Dear colleague,

A diffusion solver returns a junction depth that differs from that of the diffusion equation by a length you can work out on paper. For a dose that starts on a single grid node, the leading shift is

$$\delta x_j=\frac{e\,t\,(z^4-6z^2+3)}{s^3 z},\qquad e=\frac{Dh^2}{12}+\left(\theta-\tfrac12\right)D^2\Delta t ,$$

with $s^2=2Dt$ and $z=x_j/s$. The seven problems below build this formula and apply it to antimony in silicon.

**Conventions.** The dopant concentration $c(x,t)$ obeys $\partial_t c=D\,\partial_x^2c$ on an infinite line with constant $D$. A dose $Q$ per area starts at $x=0$, so that

$$c(x,t)=\frac{Q}{\sqrt{2\pi}\,s}\,e^{-x^2/2s^2}.$$

The background doping is of opposite type, with uniform and fixed concentration $N_B$. The junction is the point $x_j>0$ where $c=N_B$. The shift $\delta x_j$ is the solver's depth minus this $x_j$, so a positive shift means a junction that is too deep.

The solver has nodes $x_i=ih$ and times $t=n\Delta t$, and it steps by

$$\frac{c_i^{n+1}-c_i^n}{\Delta t}=\frac{D}{h^2}\left[\theta\,\Delta_i c^{n+1}+(1-\theta)\,\Delta_i c^{n}\right],\qquad \Delta_i c=c_{i+1}-2c_i+c_{i-1}.$$

Thus $\theta$ is the weight of the new time level, and I take $\tfrac12\le\theta\le1$. Crank-Nicolson is $\theta=\tfrac12$ and backward Euler is $\theta=1$. The start is $c_0^0=Q/h$, with zero on every other node. "Leading" means the lowest order in $h$ as $h\to0$ with $t$ and $r=D\Delta t/h^2$ held fixed. The time step then shrinks as $h^2$, and both parts of $e$ are of order $h^2$.

## Problem 1: one wave, one step

*By what factor does a wave $e^{ikx_i}$ change in one step, and what profile follows from the one-node dose?*

**Solution.** On the wave, the second difference acts as multiplication:

$$e^{ikh}-2+e^{-ikh}=-4\sin^2(kh/2).$$

With $\lambda=4r\sin^2(kh/2)$, the scheme relates successive amplitudes by $(1+\theta\lambda)A_{n+1}=\left[1-(1-\theta)\lambda\right]A_n$. The factor per step is therefore

$$g(k)=\frac{1-(1-\theta)\lambda}{1+\theta\lambda}.$$

Two differences bound it:

$$1-g=\frac{\lambda}{1+\theta\lambda},\qquad 1+g=\frac{2+(2\theta-1)\lambda}{1+\theta\lambda}.$$

For $\theta\ge\tfrac12$ and $0<|k|\le\pi/h$ both are positive, so $|g|<1$ and each such wave decays.

The starting dose is a sum of waves of equal weight, because $\frac{Q}{2\pi}\int_{-\pi/h}^{\pi/h}e^{ikx_i}\,dk$ equals $Q/h$ at $i=0$ and zero at the other nodes. After $n$ steps each wave has gained the factor $g^n$:

$$c_h(x,t)=\frac{Q}{2\pi}\int_{-\pi/h}^{\pi/h}g(k)^n e^{ikx}\,dk .$$

At the nodes this is the solver's output. Between the nodes I use the same integral as the definition of a smooth curve, and Problem 6 treats the other ways of joining the nodes.

## Problem 2: where $e$ comes from

*Expand the decay rate of a long wave to order $k^4$. What does the new term do to the moments of the profile?*

**Solution.** Write $\varphi=kh$. The logarithm of the factor is

$$\ln g=\ln\left[1-(1-\theta)\lambda\right]-\ln(1+\theta\lambda).$$

Its term of order $\lambda$ is $-(1-\theta)\lambda-\theta\lambda=-\lambda$. Its term of order $\lambda^2$ is $\tfrac12\left[\theta^2-(1-\theta)^2\right]\lambda^2=(\theta-\tfrac12)\lambda^2$. The sine gives $\lambda=r(\varphi^2-\varphi^4/12)+O(\varphi^6)$, hence

$$\ln g=-r\varphi^2+\left[\frac{r}{12}+\left(\theta-\tfrac12\right)r^2\right]\varphi^4+O(\varphi^6).$$

Now multiply by $n=t/\Delta t$ and insert $r=D\Delta t/h^2$:

$$n\ln g=-Dk^2t+e\,t\,k^4+O(k^6),\qquad e=\frac{Dh^2}{12}+\left(\theta-\tfrac12\right)D^2\Delta t .$$

The first part of $e$ comes from the grid and the second from the time step.

The moments follow from $\sum_i h\,c_i^n e^{-ikx_i}=Q\,g^n$. The logarithm of $g^n$ generates the cumulants of the normalised profile. Its $k^2$ term gives the variance $2Dt$, the same as for the differential equation. Its $k^4$ term must equal $\kappa_4k^4/24$, so the fourth cumulant is $\kappa_4=24\,e\,t$, where a Gaussian has zero. A comparison of variances therefore cannot reveal this error: it sits in the shape.

You can verify this by hand for one explicit step, $\theta=0$, since the expansion holds for that value too. The dose splits into fractions $r,\,1-2r,\,r$ on three nodes. The fourth cumulant is then $(2r-12r^2)h^4$, and $24\,e\,\Delta t$ gives the same.

## Problem 3: the error of the whole profile

*Show that $c_h=c+e\,t\,\partial_x^4c$ to leading order, although the one-node dose contains waves as short as the grid allows.*

**Solution.** The short waves need a bound. Let $G=e^{-r\varphi^2}$ be the factor that the differential equation assigns to one step. On $|\varphi|\le\pi$ we have $|g|<1$ except at $\varphi=0$, where $\ln|g|\approx-r\varphi^2$. By continuity there is a constant $a$ with $0<a\le r$ such that both $|g|$ and $G$ stay below or equal to $e^{-a\varphi^2}$. The two factors agree through order $\varphi^2$, so $|g-G|\le C\varphi^4$ with some constant $C$. For $n\ge2$ it follows that

$$|g^n-G^n|\le n\,|g-G|\,e^{-a(n-1)\varphi^2}\le nC\varphi^4e^{-an\varphi^2/2}.$$

Since $nh^2=Dt/r$, the right side equals

$$h^2\,\frac{CDt}{r}\,k^4\,e^{-aDtk^2/(2r)} .$$

Divided by $h^2$, this is an integrable function of $k$ that does not depend on $h$. At fixed $k$, Problem 2 gives $g^n=e^{-Dk^2t}\left(1+e\,t\,k^4\right)+O(h^4)$. Dominated convergence then allows the limit under the integral. The part of the Gaussian integral beyond $|k|=\pi/h$ falls faster than any power of $h$. Because $(ik)^4=k^4$, the result is

$$c_h=c+e\,t\,\partial_x^4c+o(h^2).$$

Extra powers of $k$ leave the bound integrable, so the expansion may also be differentiated in $x$.

Repeated differentiation of the Gaussian, now with $z=x/s$, gives

$$c'=-\frac{z}{s}c,\quad c''=\frac{z^2-1}{s^2}c,\quad c'''=-\frac{z^3-3z}{s^3}c,\quad c''''=\frac{z^4-6z^2+3}{s^4}c .$$

The relative error of the concentration is therefore $e\,t\,(z^4-6z^2+3)/s^4$.

## Problem 4: from concentration to depth

*Turn this error into a junction shift and find its sign.*

**Solution.** The solver's junction lies where $c_h(x_j+\delta x_j)=N_B=c(x_j)$. To leading order,

$$c'(x_j)\,\delta x_j+e\,t\,c''''(x_j)=0 .$$

The slope is nonzero because $x_j>0$. Division by it gives

$$\delta x_j=-\frac{e\,t\,c''''}{c'}=\frac{e\,t\,(z^4-6z^2+3)}{s^3z},$$

which is the formula at the head of this letter.

For $\theta\ge\tfrac12$ the coefficient $e$ is positive, so the polynomial sets the sign. It vanishes at $z^2=3\pm\sqrt6$, that is at $z=$ 0.742 and $z=$ 2.33. Between these values the computed junction is too shallow. Beyond the larger one it is too deep, and $z=3$ belongs to that range.

## Problem 5: Crank-Nicolson at $z=3$

*Which parameters survive for $\theta=\tfrac12$, and how does backward Euler compare on the same grid?*

**Solution.** For $\theta=\tfrac12$ the time-step part of $e$ vanishes. With $t=s^2/(2D)$ we get $e\,t=h^2s^2/24$, so

$$\delta x_j=\frac{h^2}{24\,s}\,\frac{z^4-6z^2+3}{z},\qquad \delta x_j\big|_{z=3}=\frac{5h^2}{12\,s}.$$

Diffusivity and time enter through the width $s$ alone, and the time step drops out at this order. At fixed $s$, half the spacing gives a quarter of the shift.

For general $\theta$ the coefficient is $e=\frac{Dh^2}{12}\left[1+12(\theta-\tfrac12)r\right]$. Backward Euler therefore multiplies the Crank-Nicolson shift by $1+6r$.

## Problem 6: reading the junction between two nodes

*You join the two nodes around the junction by a straight line, either in $c$ or in $\ln c$. What does this add to the shift?*

**Solution.** Let the junction lie a fraction $a$ of a spacing beyond the node on its left; this $a$ is new and unrelated to the constant in Problem 3. The straight line takes the value $(1-a)\,f(x-ah)+a\,f(x+(1-a)h)$ for the plotted function $f$. In a Taylor expansion about $x$ the first-order terms cancel, and the line exceeds the curve by

$$\tfrac12\,a(1-a)\,h^2f''(x)+O(h^3).$$

Division by $-f'$ turns this excess into a depth.

For $f=c$, we have $f''/(-f')=(z^2-1)/(sz)$, and the reading adds

$$\delta x_{\rm lin}=\frac{a(1-a)\,h^2(z^2-1)}{2\,s\,z}.$$

At $z=3$ and $a=\tfrac12$ this is $h^2/(3s)$, four fifths of the Crank-Nicolson shift and of the same sign.

For $f=\ln c$, we have $f''=-1/s^2$ and $f'=-z/s$, and the reading adds

$$\delta x_{\rm log}=-\frac{a(1-a)\,h^2}{2\,s\,z}.$$

At $z=3$ its magnitude is at most $h^2/(24s)$, one tenth of the Crank-Nicolson shift. At this depth, then, join the logarithms.

## Problem 7: antimony in silicon

*A thin buried sheet of antimony, a donor dose of 10¹³ cm⁻², diffuses in silicon with uniform acceptor doping. The solver uses Crank-Nicolson with $h=$ 10 nm and 60 steps of 60 s. The junction is to lie at $z=3$. Find the acceptor concentration, the junction shift, and the spacing that keeps the shift at 0.1 nm.*

**Solution.** I model the antimony by an assumed constant diffusivity $D=$ 10⁻¹⁴ cm²/s and treat the silicon around the sheet as an infinite line. The lengths below are thus results of this model.

**Width and background.** The width is $s=\sqrt{2Dt}=$ 84.9 nm, so the junction of the differential equation lies at $x_j=3s=$ 255 nm from the sheet. The acceptor concentration that places it there is

$$N_B=\frac{Q}{\sqrt{2\pi}\,s}\,e^{-9/2},$$

which gives 5.22 × 10¹⁵ cm⁻³.

**Shift.** Problem 5 gives $\delta x_j=5h^2/(12s)=$ 0.491 nm, towards greater depth. The step ratio is $r=$ 0.600, so backward Euler with the same grid and steps would shift the junction by 2.26 nm.

Both curves cross zero at the same two depths, $z=$ 0.742 and $z=$ 2.33. They show the leading shift $\delta x_j$ against $z$ for Crank-Nicolson and backward Euler, with $h=$ 10 nm, $\Delta t=$ 60 s and $s=$ 84.9 nm held fixed, while $N_B$ varies to place the junction at each $z$.

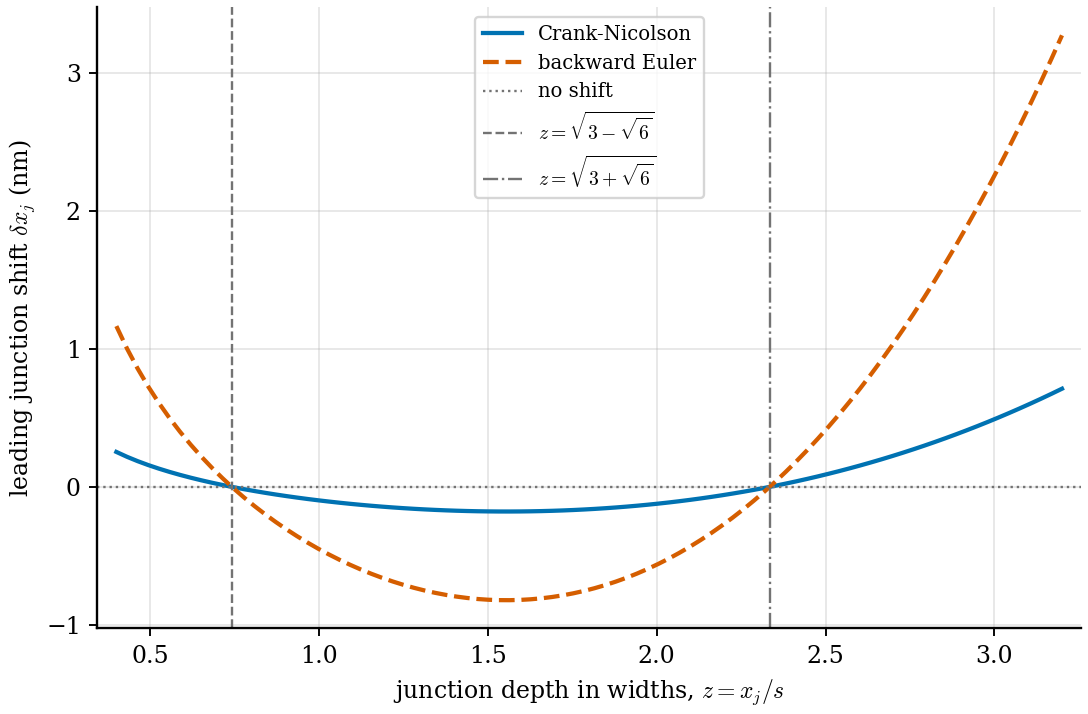

**Reading.** The junction lies at $x_j/h=$ 25.46, which makes $a=$ 0.456. A straight line in $c$ adds 0.390 nm, and a straight line in $\ln c$ adds −0.0487 nm.

**Test without the expansion.** Close the line into a ring of 201 nodes. The integral of Problem 1 becomes a sum over the wave numbers $k=2\pi m/(Mh)$, where $M$ is the number of nodes:

$$\frac{h\,c_h(x)}{Q}=\frac1M\left[1+2\sum_{m=1}^{(M-1)/2}g(k)^n\cos(kx)\right].$$

This sum contains the full factor $g$, short waves included. Solving $c_h=N_B$ numerically gives the last column. The second row uses half the spacing and a quarter of the time step, which keeps $r$ fixed, on a ring of 401 nodes.

| Scheme and reading | Leading formula (nm) | Sum over waves (nm) |
|---|---|---|
| Crank-Nicolson, smooth curve | 0.491 | 0.482 |
| Crank-Nicolson, half spacing, smooth curve | 0.123 | 0.122 |
| Backward Euler, smooth curve | 2.26 | 2.20 |
| Crank-Nicolson, straight line in $c$ | 0.881 | 0.871 |

The first row agrees within 3 percent, the second within 1 percent, and the last two within 5 percent.

**Spacing.** Solving $5h^2/(12s)=\delta$ for the spacing gives $h=\sqrt{12\,s\,\delta/5}$. For $\delta=$ 0.1 nm the model needs $h=$ 4.51 nm, with the junction read from the smooth curve.